# Linearity yield of a unary DAC: the continuous-code assumption

A unary DAC with $N$ bits has codes $0$ to $2^N-1$, and code $k$ switches on the first $k$ of $n=2^N-1$ unit current sources. For large $n$ the probability that the integral nonlinearity stays within $\pm x$ is

$$P_0(x)=1-2\sum_{k\ge1}(-1)^{k-1}\exp\!\left(-\frac{2k^2x^2}{n s^2}\right).$$

This page examines one assumption in that formula: the code axis is treated as continuous. Restoring the separate codes replaces $x$ by $x+\beta s$, with $\beta=-\zeta(1/2)/\sqrt{2\pi}=$ 0.5826.

## Premises and conventions

- The unit currents are $I(1+s\,\xi_j)$, with independent standard normal $\xi_j$. The relative spread is $s$.
- INL is measured from the straight line through the two end codes.
- INL and its limit $x$ are given in nominal LSB, one LSB being $I$.
- Large $n$ means $n\to\infty$ at fixed $\lambda=x/(s\sqrt n)$.

With $S_k=\xi_1+\dots+\xi_k$, the definition gives

$$\mathrm{INL}_k=s\,B_k,\qquad B_k=S_k-\frac{k}{n}S_n .$$

The variance of $B_k$ is $k(n-k)/n$. Since $B_k$ has zero covariance with $S_n$ and all variables are jointly normal, the sequence $B_k$ is independent of $S_n$. It therefore has the law of the walk $S_k$ conditioned on $S_n=0$.

From here on, lengths are measured in units of $s$, so the limits lie at $\pm L$ with $L=x/s$. One step of the walk then has unit variance.

## Where the assumption enters

Let $g(y)=e^{-y^2/2}/\sqrt{2\pi}$ be the density of one step. A walk that is inside the limits at every code evolves by

$$(Kf)(y)=\int_{-L}^{L}g(y-z)\,f(z)\,dz .$$

The yield is the density for returning to 0 after $n$ such steps, divided by the unrestricted return density $1/\sqrt{2\pi n}$.

Expand the restricted density in eigenfunctions of $K$. The even ones contribute, because the odd ones vanish at the starting point. Far from the limits they have the form $\cos qy$, and the Gaussian integral gives the eigenvalue $e^{-q^2/2}$.

The allowed values of $q$ depend on what happens at the limits. A continuous path started on a limit crosses it immediately, so its eigenfunctions vanish at $y=\pm L$. Hence $q_m=(2m-1)\pi/(2L)$ and $\int\cos^2 q_m y\,dy=L$, which gives

$$P_0=\frac{\sqrt{2\pi n}}{L}\sum_{m\ge1}\exp\!\left(-\frac{(2m-1)^2\pi^2 n}{8L^2}\right).$$

Poisson summation turns this into the alternating series at the top of the page. The continuous-code assumption is thus the boundary condition $\cos q_mL=0$.

The real converter has INL values at whole codes. Between two codes, a continuous path may cross a limit and come back without causing a failure. The sequence $B_k$ has the law of a continuous Brownian bridge sampled at whole codes, so its largest excursion cannot exceed that of the continuous path. The correction to the yield must therefore be positive.

## The boundary condition for separate codes

Let $u=L-y$ be the distance from the upper limit. The relevant $q$ are of order $1/\sqrt n$, so the eigenvalue $e^{-q^2/2}$ differs from 1 by order $1/n$. To leading order, the eigenfunction near the limit satisfies

$$h(u)=\int_0^\infty g(u-v)\,h(v)\,dv .$$

A solution follows from the overshoot. Start a walk at $u$, stop it when it first passes the limit, and call the mean distance by which it passes $r(u)$. For a start already beyond the limit, set $r(u)=-u$. Then

$$h(u)=u+r(u)$$

vanishes beyond the limit. Inside, one step leaves the mean of both terms unchanged, so $h$ solves the equation.

Far inside, the renewal theorem makes $r(u)$ tend to a constant $\beta$, the mean overshoot of a walk that starts far away. Hence $h(u)\to u+\beta$. Seen from the interior, this straight line reaches zero at $u=-\beta$, a distance $\beta$ outside the real limit. The cosine must match it, so

$$q_m=\frac{(2m-1)\pi}{2(L+\beta)} .$$

The normalisation integral becomes $L+\beta$. The edge region changes it by order $1/n$, because its width is of order 1 and the eigenfunction there is of order $q$. To first order in $1/\sqrt n$, the yield is therefore the continuous result with $L$ replaced by $L+\beta$.

## The value of $\beta$

The same edge solution governs a problem with one limit, and there the mean of the maximum can be found in a second way. Let $M=\max(0,B_1,\dots,B_n)$.

**First way.** With one limit, the eigenfunctions far inside are $\sqrt{2/\pi}\,\sin q(u+\beta)$ with continuous $q>0$. The start and end lie at $u=L$, so

$$P(M<L)=\sqrt{2\pi n}\;\frac{2}{\pi}\int_0^\infty \sin^2\!\big(q(L+\beta)\big)\,e^{-nq^2/2}\,dq
=1-e^{-2(L+\beta)^2/n}.$$

Integrating $P(M\ge L)$ over $L$ from 0 to infinity gives

$$\langle M\rangle=\sqrt{\frac{\pi n}{8}}-\beta+o(1).$$

For $L$ of order 1 the start lies in the edge region. There, $P(M<L)$ and its approximation are both of order $1/n$, so this range does not affect the terms shown.

**Second way.** The increments of $B_k$ are exchangeable: permuting them leaves their joint law unchanged. Spitzer's identity then applies,

$$\langle M\rangle=\sum_{k=1}^{n}\frac{\langle\max(B_k,0)\rangle}{k}
=\frac{1}{\sqrt{2\pi}}\sum_{k=1}^{n}\sqrt{\frac1k-\frac1n}.$$

The last step uses $\langle\max(B_k,0)\rangle=\sqrt{k(n-k)/(2\pi n)}$, the mean positive part of a normal variable.

To evaluate the sum, split off $1/\sqrt k$:

$$\sum_{k=1}^n\frac1{\sqrt k}=2\sqrt n+\zeta(1/2)+O(n^{-1/2}).$$

The remainder is $n^{-1/2}\sum_k\rho(k/n)$ with $\rho(v)=\sqrt{1/v-1}-1/\sqrt v$. This function has bounded variation on the interval from 0 to 1, and its integral is $\pi/2-2$. The remainder is therefore $(\pi/2-2)\sqrt n+O(n^{-1/2})$. Together,

$$\langle M\rangle=\sqrt{\frac{\pi n}{8}}+\frac{\zeta(1/2)}{\sqrt{2\pi}}+O(n^{-1/2}).$$

Comparing the two means gives

$$\beta=-\frac{\zeta(1/2)}{\sqrt{2\pi}} .$$

The eigenvalue problem gives an independent check. For limits at $\pm10$ steps, the largest eigenvalue $\mu$ of $K$, computed on a grid, yields $\pi/(2\sqrt{-2\ln\mu})-10=$ 0.584. This agrees with $\beta$ within one percent.

## The first correction

In LSB the shifted result is

$$P(x)\simeq P_0(x+\beta s).$$

Expanding to first order in the shift gives

$$\Delta P=\beta s\,\frac{dP_0}{dx}
=\frac{8\beta x}{n s}\sum_{k\ge1}(-1)^{k-1}k^2\exp\!\left(-\frac{2k^2x^2}{n s^2}\right).$$

At fixed $\lambda$ the prefactor is $8\beta\lambda/\sqrt n$, so the correction falls as $1/\sqrt n$.

The failure probability $1-P_0$ shows the effect more clearly. Keeping the $k=1$ term in both series,

$$\frac{\Delta P}{1-P_0}\simeq\frac{4\beta x}{n s}=\frac{4\beta\lambda}{\sqrt n}.$$

At fixed $n$, the relative reduction in failures thus grows with $\lambda$, that is, towards higher yield.

The reduction in failures rises with $\lambda$ along every curve and is smaller for converters with more bits. Plotted is the relative fall in failure probability when $P_0(x)$ is replaced by the shifted result $P_0(x+\beta s)$, with $N$ held fixed along each curve.

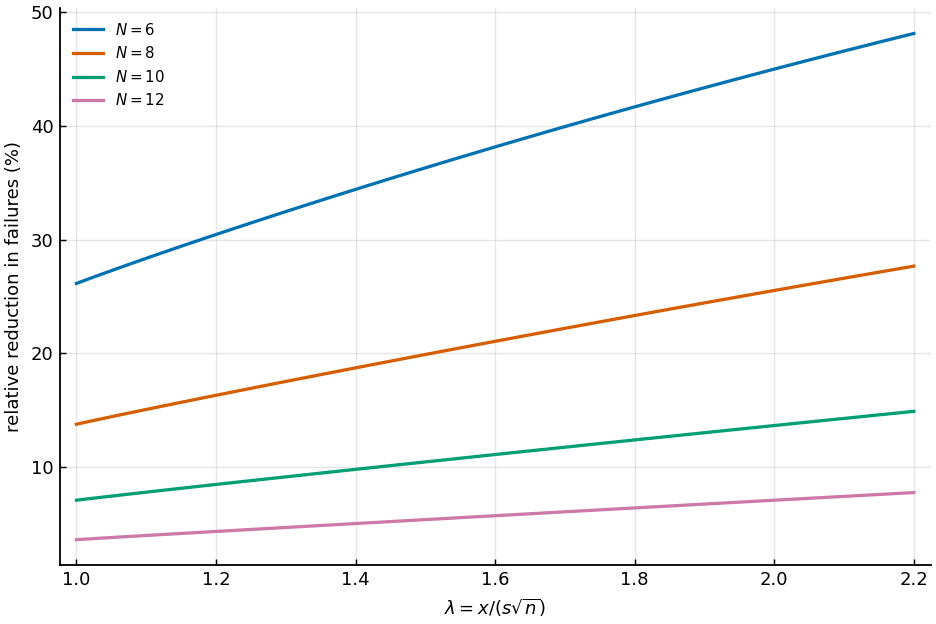

## Size in a 10-bit converter

Take a model of a 10-bit unary current-steering DAC in 65 nm CMOS. It has $n=$ 1023 sources and an INL limit of 0.5 LSB. The relative spread of a source is assumed to be 1 %. The resulting yields belong to this model.

The limit then lies 50.0 steps from zero, and $\lambda=$ 1.56. The shift $\beta s$ is 0.00583 LSB.

| Evaluation | Yield |
|---|---|
| continuous codes, $P_0(x)$ | 0.9849 |
| first correction, $P_0(x)+\Delta P$ | 0.9866 |
| shifted limit, $P_0(x+\beta s)$ | 0.9866 |
| repeated application of $K$, on a grid | 0.9866 |

The last row applies the step integral numerically for all 1023 steps and uses neither $\beta$ nor the continuous limit. It lies more than ten times closer to the shifted result than to $P_0(x)$.

The first correction adds 0.17 percentage points to the yield. With the shifted limit, the failure probability falls from 1.51 % to 1.34 %, a relative reduction of 11 %.

## What it changes in sizing

Suppose the INL yield must be 99 % at the same limit. Solving $P_0=$ 99 % gives the required $\lambda_Y=$ 1.628. The permitted spread is

$$s_0=\frac{x}{\lambda_Y\sqrt n}\quad\text{(continuous codes)},\qquad
s_1=\frac{x}{\lambda_Y\sqrt n-\beta}\quad\text{(separate codes)}.$$

The values are $s_0=$ 0.9605 % and $s_1=$ 0.9713 %.

Under Pelgrom's area law at fixed bias, $s^2$ is inversely proportional to the gate area of a source. The area needed for the target then falls by the fraction

$$1-\left(\frac{s_0}{s_1}\right)^2=1-\left(1-\frac{\beta}{\lambda_Y\sqrt n}\right)^2,$$

which is 2.2 % here. A design sized with the continuous formula therefore errs on the safe side, by this amount of area.